# Quarter-power growth of interface states: a coefficient repaired

**Lecturer:** The first attempt below is wrong, and we keep it labelled so. First the premises. Each broken Si-D bond at a deuterium-annealed interface releases one deuterium atom into a dielectric filling $x>0$. The atoms diffuse with constant diffusivity $D$, without trapping or pairing. At $t=0$ there are no broken bonds and no free deuterium. With $N_0$ bonds per area, $N$ of them broken, and surface concentration $C_s$,

$$\frac{dN}{dt}=k_f(N_0-N)-k_rNC_s .$$

For $N\ll N_0$ and $dN/dt\ll k_fN_0$ this reduces to

$$N C_s=K,\qquad K=\frac{k_fN_0}{k_r}.$$

The reduced model imposes this relation from $t=0$ on.

## Wrong attempt

**Student:** I take the diffusion solution for a fixed surface concentration,

$$C(x,t)=C_s\,\mathrm{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right).$$

Integrating over $x$ gives the released deuterium, which equals the number of broken bonds:

$$N=2\sqrt{\frac{Dt}{\pi}}\,C_s\qquad\textbf{(wrong here)}$$

Then I insert $C_s=K/N$:

$$N_w^2=2\sqrt{\frac{Dt}{\pi}}\,K\qquad\textbf{(wrong result)}$$

That grows as $t^{1/4}$. Doesn't the exponent confirm it?

**Lecturer:** It does not test the coefficient. Put any constant $c$ in place of your factor of two. Then $N^2=cK\sqrt{Dt/\pi}$, and the exponent is again one quarter.

## The symptom

**Student:** Then show me a contradiction within my own solution.

**Lecturer:** Compute the flux into the dielectric from your profile:

$$J=-D\left.\frac{\partial C}{\partial x}\right|_{x=0}=C_s\sqrt{\frac{D}{\pi t}}=\frac{K}{N_w}\sqrt{\frac{D}{\pi t}}=\frac{N_w}{2t}.$$

Now differentiate your result. Since $N_w\propto t^{1/4}$,

$$\frac{dN_w}{dt}=\frac{N_w}{4t}.$$

Every released atom enters the dielectric, so the two rates must agree. Yours differ by a factor of two.

**Student:** So I keep the flux and drop the integrated amount. From $dN/dt=C_s\sqrt{D/(\pi t)}$ and $C_s=K/N$ I get

$$N\frac{dN}{dt}=K\sqrt{\frac{D}{\pi t}}\quad\Rightarrow\quad N^2=4\sqrt{\frac{Dt}{\pi}}\,K\qquad\textbf{(also wrong)}.$$

**Lecturer:** Now $c$ is twice as large as in your first result. One premise has produced two values of $N$ that differ by a factor $\sqrt2$. Both use the fixed-concentration solution.

## The faulty line

**Student:** But I did let $C_s$ fall. I inserted $K/N(t)$, which depends on time.

**Lecturer:** You inserted it after the diffusion equation had been solved with $C_s$ constant. The faulty line is $N=2\sqrt{Dt/\pi}\,C_s$. It assigns today's surface concentration to the whole past. Since $C_s=K/N$ and $N$ grows, the earlier concentration was higher.

## The mended derivation

**Student:** Then what replaces that line?

**Lecturer:** A sum over releases. One atom per area released at the reflecting surface $x=0$ at time $s$ gives, at a later time $t$,

$$G(x,t-s)=\frac{1}{\sqrt{\pi D(t-s)}}\exp\!\left(-\frac{x^2}{4(t-s)D}\right).$$

This satisfies the diffusion equation, and its integral over $x>0$ is 1. Between $s$ and $s+ds$ the interface releases $N'(s)\,ds$ atoms per area. At $x=0$ the sum is

$$C_s(t)=\frac{1}{\sqrt{\pi D}}\int_0^t\frac{N'(s)}{\sqrt{t-s}}\,ds .$$

**Student:** And the exponent? I don't want it assumed.

**Lecturer:** Try $N=At^p$ with $p>0$. With $s=ut$ the integral becomes

$$C_s=\frac{Ap}{\sqrt{\pi D}}\,t^{p-1/2}\,\mathrm{B}\!\left(p,\tfrac12\right),\qquad \mathrm{B}(a,b)=\int_0^1u^{a-1}(1-u)^{b-1}du .$$

The bond relation demands $C_s=(K/A)t^{-p}$. Equal powers require $p-\tfrac12=-p$, so $p=\tfrac14$. Equal coefficients then give

$$\boxed{N=At^{1/4},\qquad A^2=\frac{4\sqrt{\pi D}}{\mathrm{B}(1/4,1/2)}\,\frac{k_fN_0}{k_r}}$$

with $\mathrm{B}(1/4,1/2)=$ 5.24. In the form $N^2=cK\sqrt{Dt/\pi}$ this means $c=4\pi/\mathrm{B}(1/4,1/2)=$ 2.40.

**Student:** You changed the method as well as the premise. Can my route through the surface concentration be saved?

**Lecturer:** Yes, by Duhamel's theorem for the linear diffusion equation with zero initial concentration. A unit surface concentration stores $2\sqrt{D\tau/\pi}$ after time $\tau$. Differentiate that response and weight it with the history of $C_s$:

$$N(t)=\int_0^t C_s(s)\sqrt{\frac{D}{\pi(t-s)}}\,ds .$$

For constant $C_s$ this returns your line. For $C_s=(K/A)s^{-1/4}$ it gives

$$A^2=K\sqrt{\frac D\pi}\;\mathrm{B}\!\left(\tfrac34,\tfrac12\right).$$

The gamma-function form of $\mathrm{B}$ yields $\mathrm{B}(1/4,1/2)\,\mathrm{B}(3/4,1/2)=4\pi$, so both routes give the same $A$. The integral also fixes the sign of your error: $C_s(s)>C_s(t)$ for $s<t$, so your first result is too low.

## The error at the deuterium-annealed interface

**Student:** How much does it matter with deuterium? Its dissociation and diffusion are slower.

**Lecturer:** Take a model interface with these assumed parameters, and a hydrogen control with the same $N_0$ and $k_r$.

| Assumed parameter | Deuterium | Hydrogen control |
|---|---:|---:|
| $k_f$ in $\mathrm{s^{-1}}$ | 10⁻³ | 4 × 10⁻³ |
| $D$ in $\mathrm{cm^2/s}$ | 10⁻¹⁶ | 2 × 10⁻¹⁶ |
| $N_0$ in $\mathrm{cm^{-2}}$ | 5 × 10¹² | 5 × 10¹² |
| $k_r$ in $\mathrm{cm^3/s}$ | 10⁻¹⁸ | 10⁻¹⁸ |

After a stress time of 10⁴ s, the deuterium interface has:

- **Mended result:** $N=$ 8.22 × 10¹⁰ $\mathrm{cm^{-2}}$.
- **Wrong first attempt:** $N_w=$ 7.51 × 10¹⁰ $\mathrm{cm^{-2}}$.
- **Shortfall:** 7.11 × 10⁹ $\mathrm{cm^{-2}}$, or 8.64 percent of the mended value.

At this time the broken fraction $N/N_0$ is 0.0164, and $(dN/dt)/(k_fN_0)$ is 4.11 × 10⁻⁴. Both are small compared with 1, as the reduction requires.

**Student:** Then slower deuterium should at least shrink my percentage error.

**Lecturer:** It does not. The ratio is

$$\frac{N_w}{N}=\sqrt{\frac{\mathrm{B}(1/4,1/2)}{2\pi}},$$

and neither $D$ nor $k_f$ appears in it. The absolute shortfall does shrink, in proportion to $N$.

**Student:** So my ratio of deuterium to hydrogen is right after all?

**Lecturer:** Yes. The faulty coefficient cancels, and both versions give

$$\frac{N_{\text{deuterium}}}{N_{\text{hydrogen}}}=\left(\frac{k_f^{\text{deuterium}}}{k_f^{\text{hydrogen}}}\right)^{1/2}\left(\frac{D^{\text{deuterium}}}{D^{\text{hydrogen}}}\right)^{1/4},$$

which is 0.420 for this model. A predicted lifetime does not enjoy that cancellation. Let failure be defined by the density that the mended law reaches at 10⁴ s. Because $t\propto N^4$ for fixed $A$, your law reaches it at 1.44 × 10⁴ s. The lifetime is overstated by the factor $(2\pi/\mathrm{B}(1/4,1/2))^2=$ 1.44.

The mended $N$ is compared with your first attempt $N_w$ as the stress time varies, with the deuterium parameters of the table held fixed. Your curve lies below the mended one throughout. It therefore meets the horizontal line of the failure density only at 1.44 × 10⁴ s, whereas the mended curve meets it at 10⁴ s.

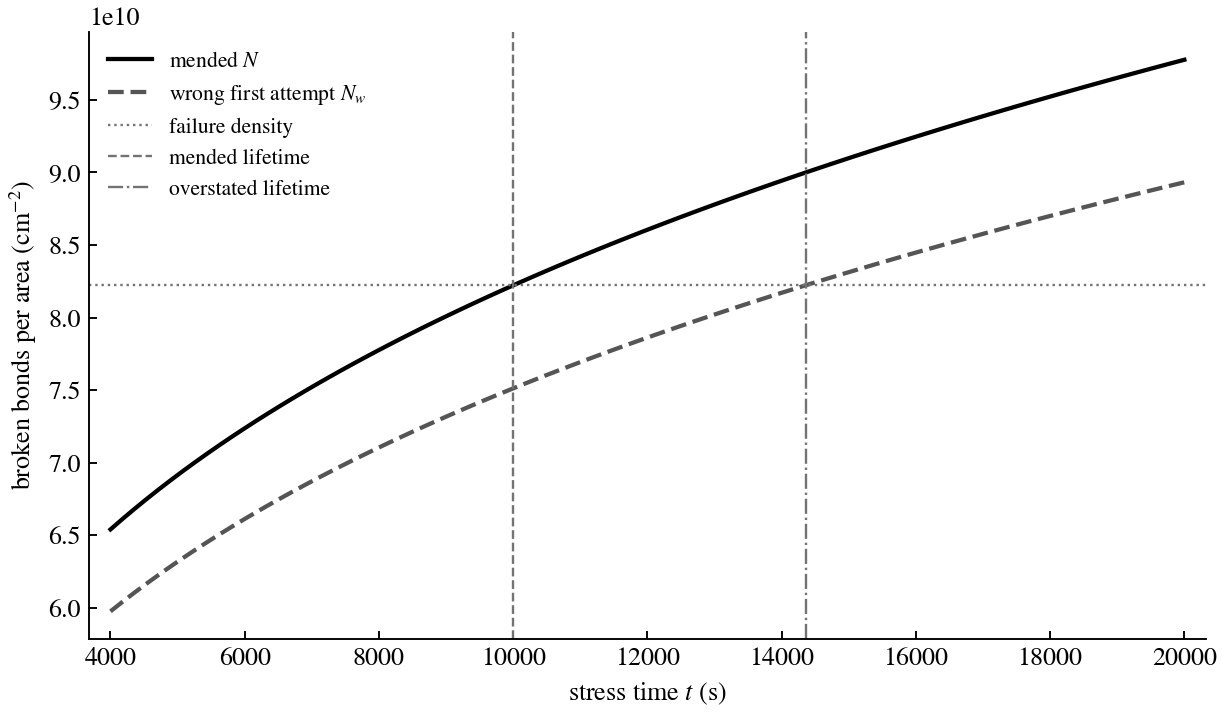

